Phase lag and demodulation of a desorbing beam

An Sb atom that lands on Si(001) can desorb or become incorporated. If the arriving flux is modulated, the desorbing flux follows with a smaller amplitude and a phase lag, and these two readings determine the rate constants of both processes. Let k_d be the first-order desorption rate constant, k_i the first-order incorporation rate constant and ω the angular frequency of the modulation. The result to be derived is

φ = arctan(ωτ),  R = k_d τ / √(1 + ω²τ²),  τ = 1/(k_d + k_i).

Here φ is the phase lag of the desorbing flux behind the incident flux. R is the amplitude of the desorbing flux at ω divided by the amplitude of the incident flux at ω.

1. Premises and conventions

(a) All fluxes count Sb atoms per unit area and time. Every arriving atom becomes an adatom.

(b) In a short time dt an adatom desorbs with probability k_d dt and incorporates with probability k_i dt. Both constants are independent of coverage and of time; k_d is positive and k_i is not negative. This is the dilute first-order regime at constant substrate temperature.

(c) An incorporated atom does not return to the adatom population during the run, and it leaves k_d and k_i unchanged.

(d) The adatom density n(t) is uniform over the probed area, so surface diffusion causes no net transport.

A signal A cos(ωt − φ) with A > 0 and φ > 0 lags a reference cos ωt by φ. The angle is in radians unless degrees are stated. The modulation period is T = 2π/ω.

2. The balance of adatoms

Adatoms are gained from the incident flux J(t) and lost through two channels:

dn/dt = J(t) − k_d n − k_i n = J(t) − n/τ.  (1)

The desorbing flux is

D(t) = k_d n(t).  (2)

The two loss rates add in equation (1), so the time constant τ contains both. The detector signal comes from desorption, so equation (2) contains k_d alone.

The product k_d τ has a direct meaning. An adatom is still on the surface a time t after arrival with probability exp(−t/τ). The probability that it eventually desorbs is therefore the integral of k_d exp(−t/τ) from zero to infinity, which is k_d τ. The remaining fraction, k_i τ, is incorporated.

3. Response to a sinusoidal flux

Take a flux of mean J₀ and modulation depth m, with 0 < m ≤ 1:

J(t) = J₀ (1 + m cos ωt).

Multiplying equation (1) by exp(t/τ) turns its n terms into a single derivative:

d/dt [n exp(t/τ)] = J(t) exp(t/τ).

Integration from 0 to t gives

n(t) = n(0) exp(−t/τ) + J₀τ [1 − exp(−t/τ)] + m J₀ exp(−t/τ) C(t),  (3)

where C(t) is the integral of exp(u/τ) cos ωu over u from 0 to t. Let S(t) be the same integral with sin ωu in place of cos ωu. Integrating each by parts gives

C = τ [exp(t/τ) cos ωt − 1] + ωτ S,
S = τ exp(t/τ) sin ωt − ωτ C.

Insert the second line into the first and collect C:

C (1 + ω²τ²) = τ [exp(t/τ)(cos ωt + ωτ sin ωt) − 1].  (4)

With equation (4) in equation (3), every term that depends on the initial state or on the switching-on of the beam carries the factor exp(−t/τ). These terms vanish as t grows. What remains is the periodic state, and equation (2) gives its desorbing flux:

D(t) = k_d τ J₀ + m J₀ k_d τ (cos ωt + ωτ sin ωt)/(1 + ω²τ²).  (5)

Define φ between 0 and π/2 by tan φ = ωτ. Then

cos φ = 1/√(1 + ω²τ²),  sin φ = ωτ/√(1 + ω²τ²),

and the bracket in equation (5) becomes

cos ωt + ωτ sin ωt = √(1 + ω²τ²) (cos φ cos ωt + sin φ sin ωt)
= √(1 + ω²τ²) cos(ωt − φ).

The desorbing flux is therefore

D(t) = k_d τ J₀ + m J₀ [k_d τ/√(1 + ω²τ²)] cos(ωt − φ).  (6)

The incident amplitude at ω is m J₀. Dividing the amplitude in equation (6) by it gives R, and the argument of the cosine gives the lag φ = arctan(ωτ). Both parts of the result are established for a sinusoidal flux.

Two limits show what each frequency range measures. As ω → 0, R tends to k_d τ, the fraction of atoms that desorb, and φ tends to 0. As ω → ∞, ωR tends to k_d, which no longer contains k_i, and φ tends to 90°.

The angular frequency ω is varied in the plot of R, with k_d held at an assumed 8 s⁻¹ and k_i at assumed values of 2, 8 and 32 s⁻¹. At low ω the curves level off at different heights k_d τ, the lowest for the largest k_i. At high ω they merge with the common limit k_d/ω.

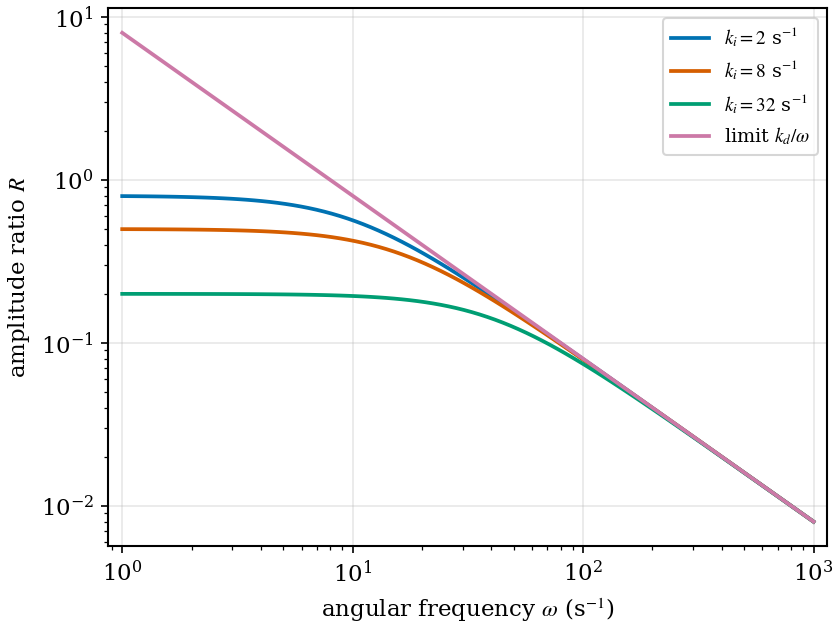

4. Demodulation

A two-channel lock-in multiplies the signal by cos ωt and sin ωt and averages over a whole number N of periods. With the factor 2 included, its outputs are

X = (2/NT) ∫ D cos ωt dt,  Y = (2/NT) ∫ D sin ωt dt.

Over whole periods cos² and sin² average to 1/2, while cos ωt, sin ωt and their product average to zero. The constant part of D drops out. Let J₁ be the incident amplitude at ω, here m J₀, and write a = X/J₁ and b = Y/J₁. Equation (5) then gives

a = k_d τ/(1 + ω²τ²) = R cos φ,
b = k_d τ ωτ/(1 + ω²τ²) = R sin φ.  (7)

Consequently R = √(a² + b²) and tan φ = b/a. Equation (7) also gives a² + b² = k_d τ a. As the frequency is swept at fixed rate constants, the point (a, b) moves along a semicircle of diameter k_d τ.

5. A chopped beam

Let a shutter or chopper produce an ideal square wave. The flux equals J_p while the beam is open, from t = −T/4 to T/4, and zero for the other half of the period, from T/4 to 3T/4. Its mean is J_p/2. Its amplitude at ω is

J₁ = (2/T) ∫ J_p cos ωt dt (from −T/4 to T/4) = 2J_p/π.  (8)

The flux is even about t = 0, so it has no sin ωt component.

The periodic state follows from equation (1) in each half period. In the open half n approaches J_p τ exponentially; in the closed half it decays towards zero. Write q = exp(−T/2τ), and let n_max and n_min be the densities at the end of the open and closed halves. Then

n_max = J_p τ − (J_p τ − n_min) q,  n_min = n_max q.

Eliminating n_min gives n_max (1 − q²) = J_p τ (1 − q), hence

n_max = J_p τ/(1 + q).  (9)

The lock-in response follows without summing harmonics. Let n_c and n_s be the averages (2/T)∫ n cos ωt dt and (2/T)∫ n sin ωt dt over one period of this state. The density n is continuous and periodic, so integration by parts leaves no boundary terms:

(2/T) ∫ (dn/dt) cos ωt dt = ω n_s,
(2/T) ∫ (dn/dt) sin ωt dt = −ω n_c.

Applying the same two averages to equation (1) gives

ω n_s = J₁ − n_c/τ,
−ω n_c = −n_s/τ.

The second equation states n_s = ωτ n_c. The first then gives n_c = J₁τ/(1 + ω²τ²). Multiplication by k_d reproduces equation (7), with J₁ now taken from equation (8). The square wave therefore has the same φ and R at its fundamental frequency as the sinusoid.

The averaging window has to start after the initial transient has decayed. Suppose the beam is first applied to a surface free of adatoms and the window opens a time t_w later. The difference between n and the periodic state obeys equation (1) with J = 0, so it decays as exp(−t/τ) from an initial size of at most n_max. Inside the window its magnitude is at most n_max exp(−t_w/τ). Since |cos ωt| ≤ 1, |sin ωt| ≤ 1 and n_max < J_p τ, the errors of a and b each satisfy

|error| ≤ 2 k_d n_max exp(−t_w/τ)/J₁ < π k_d τ exp(−t_w/τ).  (10)

6. Removing detector gain and delay

Let the detector respond linearly, with gain g, a single delay t_d and a constant background B:

signal(t) = g D(t − t_d) + B.

The background averages to zero in both channels. The measured amplitude at ω is g J₁ R, and the measured lag is φ + ωt_d.

Now suppose that a reference run sends the same modulated flux to the detector without any residence on the surface, with the same g and t_d. Its amplitude is g J₁ and its lag is ωt_d. The ratio of the two amplitudes is R, and the difference of the two lags is φ. If the delay is left in, the inferred time constant is

τ_app = tan(φ + ωt_d)/ω.  (11)

For φ + ωt_d below 90°, the tangent increases with its argument, so a positive delay makes τ_app larger than τ.

7. From lag and response to the two rate constants

The lag alone yields the sum of the rate constants:

k_d + k_i = 1/τ = ω/tan φ.  (12)

To separate them, write the response as R = k_d τ cos φ and insert τ = tan φ/ω:

k_d = ωR/sin φ.  (13)

Subtracting equation (13) from equation (12) gives

k_i = ω (cos φ − R)/sin φ.  (14)

Because k_i is not negative, the premises require R ≤ cos φ. A calibrated pair of readings that violates this inequality by more than its uncertainty contradicts at least one premise.

8. Choosing the modulation frequency

Suppose the noise in a and b is independent, with the same small standard deviation σ in each and no dependence on frequency. From φ = arctan(b/a), a small change of the readings gives

dφ = (a db − b da)/(a² + b²).

The standard deviation of φ is therefore σ/R. Differentiating τ = tan φ/ω at fixed ω gives

dτ/τ = dφ/(sin φ cos φ) = dφ (1 + x²)/x,  x = ωτ.

Inserting R = k_d τ/√(1 + x²) leads to

σ_τ/τ = [σ/(k_d τ)] (1 + x²)^(3/2)/x.  (15)

The logarithmic derivative of the x-dependent factor is 3x/(1 + x²) − 1/x. It is negative for 2x² < 1 and positive for 2x² > 1. The minimum therefore lies at

ωτ = 1/√2,  with σ_τ/τ = (3√3/2) σ/(k_d τ).  (16)

Below this frequency the lag is smaller and the relative error of τ is larger. A higher frequency costs amplitude and brings the lag closer to 90°, where the tangent is steep.

9. Numerical illustration: Sb on Si(001)

Consider a model Si(001) surface under a chopped beam of Sb atoms. The assumed rate constants are k_d = 8 s⁻¹ and k_i = 2 s⁻¹. The chopping frequency is 1 Hz, and the flux in the open half period is J_p = 2 × 10¹¹ cm⁻² s⁻¹. The numbers below belong to this model.

Time constant and desorbed fraction. The sum of the rate constants gives τ = 0.100 s. The fraction of arriving atoms that desorb is k_d τ = 0.800.

Lag and response. With ω = 2πf = 6.28 s⁻¹, the product ωτ is 0.628. The result then gives

φ = arctan(ωτ) = 32.1°,
R = k_d τ/√(1 + ω²τ²) = 0.677.

The normalised lock-in outputs are a = 0.574 and b = 0.360.

Waiting time. If the averaging window opens 1 s after the beam is first applied, equation (10) limits the transient error in each normalised output to 1.1 × 10⁻⁴.

Dilution. Take an assumed density of surface sites N_s = 7 × 10¹⁴ cm⁻². By equation (9) the largest adatom coverage is n_max/N_s = 2.8 × 10⁻⁵. The run consists of the waiting time and 100 s of averaging, a whole number of periods. Averaging equation (1) over a period gives a mean adatom density J_pτ/2 in the periodic state. A run that starts without adatoms stays at or below that state, so the incorporated coverage is at most k_i τ J_p (t_w + t_avg)/(2N_s) = 0.0029, where t_avg is the averaging time. The sum of both coverages stays below 1 percent of the sites, in line with the dilute premise of the model.

Detector delay. For an assumed delay t_d = 1 ms, the measured lag is 32.5°. Without the reference run, equation (11) would return τ_app = 0.1014 s, which is 1.4 percent too long.

Precision. With an assumed noise σ = 0.005 in each normalised output, equation (15) gives a relative standard deviation of τ of 1.64 percent. The optimum frequency from equation (16) is 1.13 Hz, where the value would be 1.62 percent.

Recovering the rate constants. Equation (12) converts the corrected lag into k_d + k_i = 10 s⁻¹. Equations (13) and (14) use the response as well and return k_d = 8 s⁻¹ and k_i = 2 s⁻¹. Reading the inverse time constant as the desorption rate constant would overestimate k_d by the factor 1/(k_d τ) = 1.25.